**Permeance of a membrane with distributed pores after a conformal coating**

Dear colleague,

A conformal film of thickness $h$ leaves your membrane the permeance fraction

$$\varphi(h)=\frac{\langle (r-h)^3H(r-h)\rangle}{\langle r^3\rangle},\qquad(1)$$

where $r$ is the pore radius before coating, $H$ is the unit step function and the brackets average over the number of pores. The derivation follows from four premises.

## Premises

1. **Membrane.** There are $N$ parallel, separate cylindrical pores per unit face area, each of length $L$. Their radii do not exceed $R$. Gas crosses the membrane through the pores alone.
2. **Gas.** Molecules fly without mutual collisions inside the pores. The reservoirs on both sides are in equilibrium at the same temperature $T$. The wall, bare or coated, takes up no net gas in the steady state and re-emits molecules by the cosine law.
3. **Long pores.** All results are leading order for $R/L\to0$.
4. **Film.** The film has the same thickness $h$ everywhere, measured along the surface normal. A pore with $r>h$ becomes a concentric cylinder of radius $r-h$, and a pore with $r\le h$ is closed.

Permeance means molecular flow per unit face area and unit pressure difference.

## Step 1: the flow through one pore

Let $z$ run along the axis from the feed mouth at $0$ to the exit mouth at $L$. Let $\nu(z)$ be the number of molecules that strike the wall per unit area and time. In the steady state this is also the emission rate.

By the cosine law, a wall element emits $\nu\cos\alpha/\pi$ per unit area and solid angle, with $\alpha$ measured from its normal. Per unit area perpendicular to the ray this is $\nu/\pi$, and free flight preserves it along the ray.

An equilibrium reservoir with impingement rate $\nu_1$ sends the same intensity $\nu_1/\pi$ through the feed mouth in every inward direction. I may therefore replace it by an imaginary continuation of the cylinder wall with $\nu=\nu_1$ for $z<0$. Likewise, the exit reservoir becomes a wall with $\nu=\nu_2$ for $z>L$.

Take a point in the cross-section at $z$ and a flight direction with angle $\theta$ to the axis and azimuth $\phi$. Trace the ray backwards. In the plane of the cross-section it covers a distance $\rho$ before it meets the circle, so it started at $z-u$ with $u=\rho\cot\theta$. The net flow towards the exit is

$$Q=\frac1\pi\int dA\int d\Omega\,\cos\theta\;\nu(z-u).\qquad(2)$$

Since the wall takes up no net gas, $Q$ is the same at every $z$ in the pore, and I may average (2) over $0<z<L$. I may also subtract $\nu(z)$ from $\nu(z-u)$, because $\int\cos\theta\,d\Omega=0$ over all directions. This gives

$$Q=\frac1{\pi L}\int dA\int d\Omega\,\cos\theta\left[\int_{-u}^{0}\nu\,dz-\int_{L-u}^{L}\nu\,dz\right].\qquad(3)$$

The bracket contains $\nu$ near the two mouths when $u$ is a fixed number of radii. The full profile along the pore is not needed.

## Step 2: the impingement rate near the mouths

Molecules that arrive at a wall point carry the intensity $\nu/\pi$ of their starting points, weighted by $\cos\alpha$. Since $\int\cos\alpha\,d\Omega/\pi=1$ over the hemisphere, $\nu(z)$ is the average of $\nu$ over the starting points.

Repeat this averaging for as long as the starting point lies inside the pore. The successive points form a random walk along $z$ with independent, identically distributed, symmetric steps $s$. Hence

$$\nu(z)=\nu_1P_1(z)+\nu_2P_2(z),$$

where $P_1$ and $P_2=1-P_1$ are the probabilities that the walk first leaves beyond the feed mouth or the exit mouth.

The mean length of a step is finite. With $\phi$ now measured from the inward normal, the chord across the circle is $2r\cos\phi$, the axial step has magnitude $2r\cos\phi\,|\cot\theta|$, and $\cos\alpha=\sin\theta\cos\phi$. Therefore

$$\langle|s|\rangle=\frac{2r}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\phi\,d\phi\int_0^\pi\sin\theta\,|\cos\theta|\,d\theta=r.$$

A one-dimensional walk with independent, identically distributed steps of finite mean magnitude and zero mean is recurrent, by the Chung–Fuchs theorem. As its steps are not all zero, it crosses a mouth at finite distance with probability one if the other mouth is infinitely far away. At a fixed number of radii from a mouth, $\nu$ thus tends to that mouth's reservoir value as $L/r\to\infty$.

For fixed $u/r$, the bracket in (3) then tends to $(\nu_1-\nu_2)u$. This holds for both signs of $u$. Because $\nu$ lies between $\nu_1$ and $\nu_2$, the bracket never exceeds $|\nu_1-\nu_2||u|$ in magnitude. This bound remains integrable after multiplication by $|\cos\theta|$, so dominated convergence lets me take the limit under the integral. With $d\Omega=\sin\theta\,d\theta\,d\phi$,

$$Q=\frac{\nu_1-\nu_2}{\pi L}\int dA\int_0^{2\pi}\rho\,d\phi\int_0^\pi\cos^2\theta\,d\theta.\qquad(4)$$

## Step 3: the cube of the radius

The integral over $\theta$ is $\pi/2$. For the rest, fix $\phi$ and cut the circle into parallel chords in that direction. The chord at distance $y$ from the centre has length $\ell=2\sqrt{r^2-y^2}$. Along it, $\rho$ runs from $0$ to $\ell$ and contributes $\ell^2/2$. Hence

$$\int\rho\,dA=\int_{-r}^{r}2(r^2-y^2)\,dy=\frac{8r^3}{3}.$$

This is the same for every $\phi$, so the azimuth supplies a factor $2\pi$. Equation (4) becomes

$$Q=\frac{8\pi r^3}{3L}(\nu_1-\nu_2).\qquad(5)$$

One factor $r^2$ comes from the area of the opening, and the third power comes from the flight distance between wall encounters.

## Step 4: from one pore to the membrane

For a gas of molecular mass $m$ and number density $n$, the Maxwell distribution of the velocity component $v$ normal to a surface gives

$$\nu=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/(2k_BT)}dv=n\sqrt{\frac{k_BT}{2\pi m}}.$$

With the ideal-gas law $n=p/(k_BT)$, this is $\nu=p/\sqrt{2\pi mk_BT}$. The pores connect the same two reservoirs, so their flows add. Division by the pressure difference gives the bare permeance

$$\Pi_0=\frac{8\pi N\langle r^3\rangle}{3L\sqrt{2\pi mk_BT}}.\qquad(6)$$

## Step 5: the coating

After coating, a pore with $r>h$ obeys (5) with $r-h$ in place of $r$. A pore with $r\le h$ carries nothing. Both cases are contained in $(r-h)^3H(r-h)$. The closed pores still count in the average, since $N$ refers to all pores of the original membrane.

The film also covers the two outer faces and lengthens an open pore to $L+2h$. An open pore has $h<r\le R$, so

$$1>\frac{L}{L+2h}>\frac{1}{1+2R/L}.$$

This factor tends to one under premise 3. The coated permeance is therefore

$$\Pi(h)=\frac{8\pi N\langle(r-h)^3H(r-h)\rangle}{3L\sqrt{2\pi mk_BT}}.\qquad(7)$$

Dividing (7) by (6) removes $N$, $L$, $m$ and $T$ and leaves (1).

## What this means for your thickness readings

While $h$ is below the smallest pore radius, every step function equals one, and the cube can be expanded:

$$\varphi=1-\frac{3h\langle r^2\rangle-3h^2\langle r\rangle+h^3}{\langle r^3\rangle}.$$

The initial fractional loss per unit thickness is thus $3\langle r^2\rangle/\langle r^3\rangle$. Once pores close, this polynomial would assign them negative flows, which the step function in (1) removes.

Suppose you convert a permeance loss into a thickness as if all pores had the radius $r_3=\langle r^3\rangle^{1/3}$, which reproduces the bare permeance. You would then obtain

$$h_{\rm app}=r_3\left(1-\varphi^{1/3}\right).$$

This value cannot exceed the true thickness. To see why, write $(r-h)_+=(r-h)H(r-h)$ and note that $r\le(r-h)_++h$. Minkowski's inequality for the third-power norm gives

$$r_3\le\langle(r-h)_+^3\rangle^{1/3}+h=r_3\varphi^{1/3}+h,$$

which rearranges to $h_{\rm app}\le h$. The wide pores keep more of the flow than the single-radius conversion allows, and the conversion reads their flow as a thinner film.

## Illustration: oxygen through ZnO-coated track-etched polycarbonate

Consider a model membrane at 300 K with an assumed pore length of 10000 nm and an assumed pore density of 10⁹ cm⁻². Its radii are assumed to be uniformly distributed between $a=$ 15 nm and $b=$ 35 nm. The ZnO film is 20 nm thick and enters through this thickness alone.

The feed pressure is 100 Pa, and the exit side is evacuated. For an assumed hard-sphere collision diameter of 0.4 nm, the mean free path $k_BT/(\sqrt2\,\pi d^2p)$ at the feed is 832 times the largest pore diameter. I accordingly use the collisionless premise.

For a uniform distribution,

$$\langle r^3\rangle=\frac{b^4-a^4}{4(b-a)},\qquad \langle(r-h)_+^3\rangle=\frac{(b-h)^4}{4(b-a)}\quad(a\le h\le b),$$

and (1) becomes

$$\varphi=\frac{(b-h)^4}{b^4-a^4}.$$

With an oxygen molecular mass of 31.998 amu, and with (6) and (7) divided by Avogadro's number, the model gives:

| Quantity | Value |
|---|---|
| Fraction of pores closed, $(h-a)/(b-a)$ | 0.250 |
| Remaining permeance fraction $\varphi$ | 0.0349 |
| Bare permeance, mol m⁻² s⁻¹ Pa⁻¹ | 6.78 × 10⁻⁶ |
| Coated permeance, mol m⁻² s⁻¹ Pa⁻¹ | 2.37 × 10⁻⁷ |
| Fraction if all pores had the mean radius | 0.00800 |
| Apparent thickness $h_{\rm app}$, nm | 17.7 |

The distributed pores retain 4.36 times the permeance fraction predicted from the mean radius. Read through the single radius $r_3=$ 26.3 nm, the same permeance loss would make your 20 nm film appear 2.32 nm too thin.

How does the error of the mean-radius prediction grow as the film thickens? The plot shows $\varphi(h)$ from (1) for radii distributed uniformly between 15 nm and 35 nm, together with the fraction for pores that all have the mean radius of 25 nm. The curves start together at $h=0$ and separate increasingly on the logarithmic scale, because the wide pores still conduct when the mean-radius pore is almost closed.

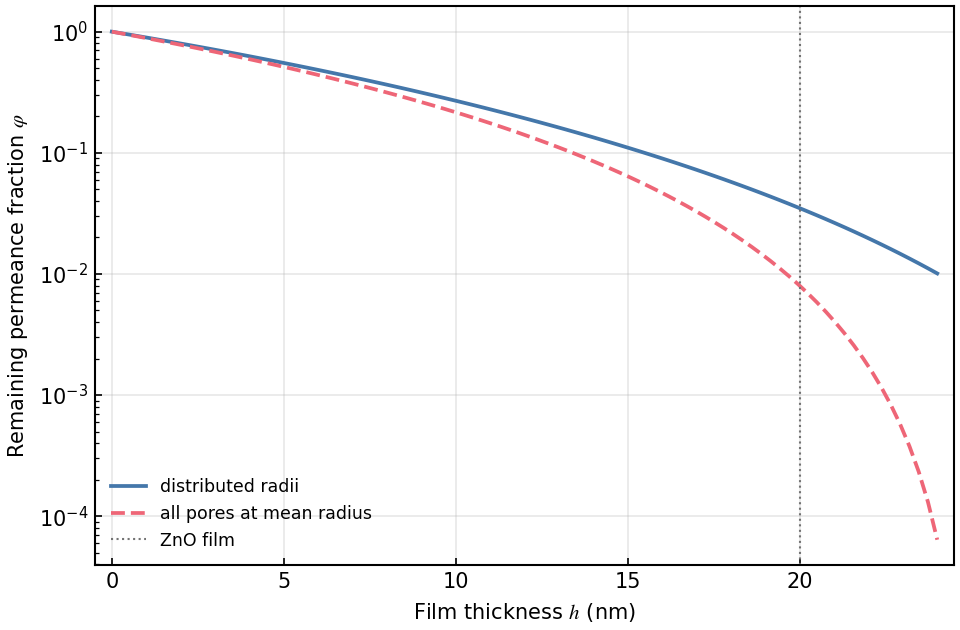

